\section*{Appendix: Decomposition limit from two diethylzinc exposures}

\subsection*{Problem}

A surface bearing zinc-bound ethyl groups is held under diethylzinc in a static exposure of length $t=$ 30 s. The fraction $f$ of these groups lost by decomposition is determined at two temperatures. The readings were made for this exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
$T_i$ (K) & $f_i$ & standard error $u_i$ \\
\hline
540 & 0.089 & 0.005 \\
580 & 0.61 & 0.02
\end{tabular}
\end{center}

The errors $u_i$ include rounding and are independent; $T_i$ and $t$ are taken as error-free. Find the barrier $E$, the prefactor $A$ and the temperature $T_*$ below which $f$ stays under $f_*=$ 0.01, the criterion adopted here for self-limited growth.

\subsection*{Inference}

Assume that all counted groups are present from the start, that decomposition is their sole loss, and that it is first order with $k=A\,e^{-E/RT}$, where $E$ is a molar energy and $A$ and $E$ do not depend on temperature. Then $f=1-e^{-kt}$. With $\lambda=-\ln(1-f)=kt$,
\begin{equation}
\ln\lambda_i=\ln(At)-\frac{E}{RT_i}.
\end{equation}
Two readings fix the two parameters:
\begin{equation}
E=\frac{R\ln(\lambda_2/\lambda_1)}{1/T_1-1/T_2},\qquad
\ln(At)=\frac{T_2\ln\lambda_2-T_1\ln\lambda_1}{T_2-T_1}.
\end{equation}
For $E>0$ the fraction rises with temperature. If also $At>\lambda_*=-\ln(1-f_*)$, the condition $f<f_*$ is equivalent to
\begin{equation}
T<T_*=\frac{E}{R\ln(At/\lambda_*)}.
\end{equation}
As $f_*\to0$, $\lambda_*/f_*\to1$, so to leading order $\lambda_*$ may be replaced by $f_*$.

The data give $E=$ 150.6 kJ/mol, $\ln(A/\mathrm{s^{-1}})=$ 27.8 and $T_*=$ 506.4 K. Both conditions on $E$ and $At$ are met.

Temperature $T$ is varied in the plot of the lost fraction $f$, with the exposure length held at $t=$ 30 s and $E$ and $A$ fixed at the values just found. The curve passes through both readings and, continued below them, crosses $f_*=$ 0.01 at $T_*$.

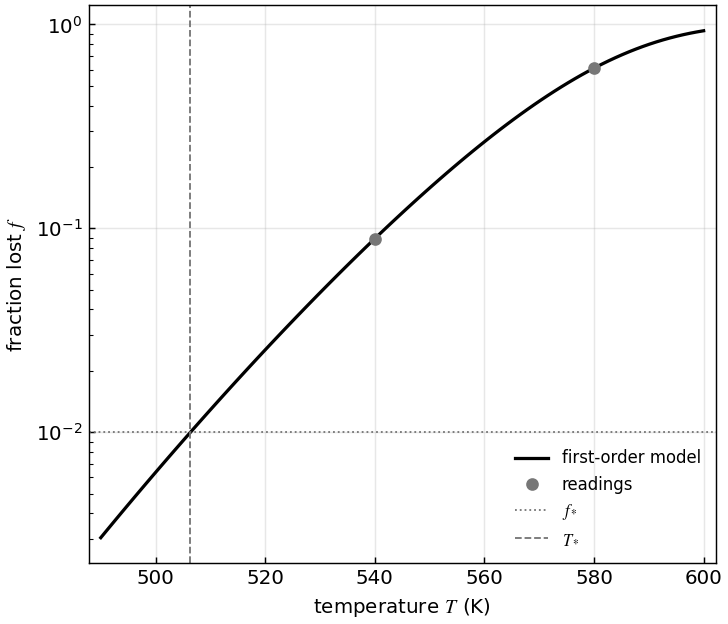

\subsection*{Errors}

To first order, a reading error $u_i$ becomes an error in $\ln\lambda_i$ of
\begin{equation}
\sigma_i=\frac{u_i}{(1-f_i)\lambda_i},
\end{equation}
here $\sigma_1=$ 0.0589 and $\sigma_2=$ 0.0545. Differentiating the two solutions and adding independent contributions in quadrature gives
\begin{equation}
\frac{u_E}{E}=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{\ln(\lambda_2/\lambda_1)},\qquad
u_{\ln A}=\frac{\sqrt{T_1^2\sigma_1^2+T_2^2\sigma_2^2}}{T_2-T_1}.
\end{equation}
Thus $u_E=$ 5.2 kJ/mol and $u_{\ln A}=$ 1.1.

These two errors are correlated, since both come from the same readings:
\begin{equation}
\mathrm{cov}(E/R,\ln A)=\frac{T_1T_2\,(T_1\sigma_1^2+T_2\sigma_2^2)}{(T_2-T_1)^2}>0.
\end{equation}
A higher $E$ raises $T_*$ and a higher $A$ lowers it, so the errors partly cancel. To include this, differentiate $T_*$ with respect to $\ln\lambda_1$ and $\ln\lambda_2$ directly. With $s=\ln(\lambda_1/\lambda_*)/\ln(\lambda_2/\lambda_1)$,
\begin{equation}
u_{T_*}=\frac{RT_*^2}{E}\sqrt{(1+s)^2\sigma_1^2+s^2\sigma_2^2}.
\end{equation}
Here $s=$ 0.963 and $u_{T_*}=$ 1.8 K. Omitting the covariance would give 23.7 K, more than ten times as much.

The inferred limit for this exposure is therefore $T_*=$ 506.4 $\pm$ 1.8 K. It lies below both measured temperatures, so it is an extrapolation that rests on the assumed constancy of $A$ and $E$.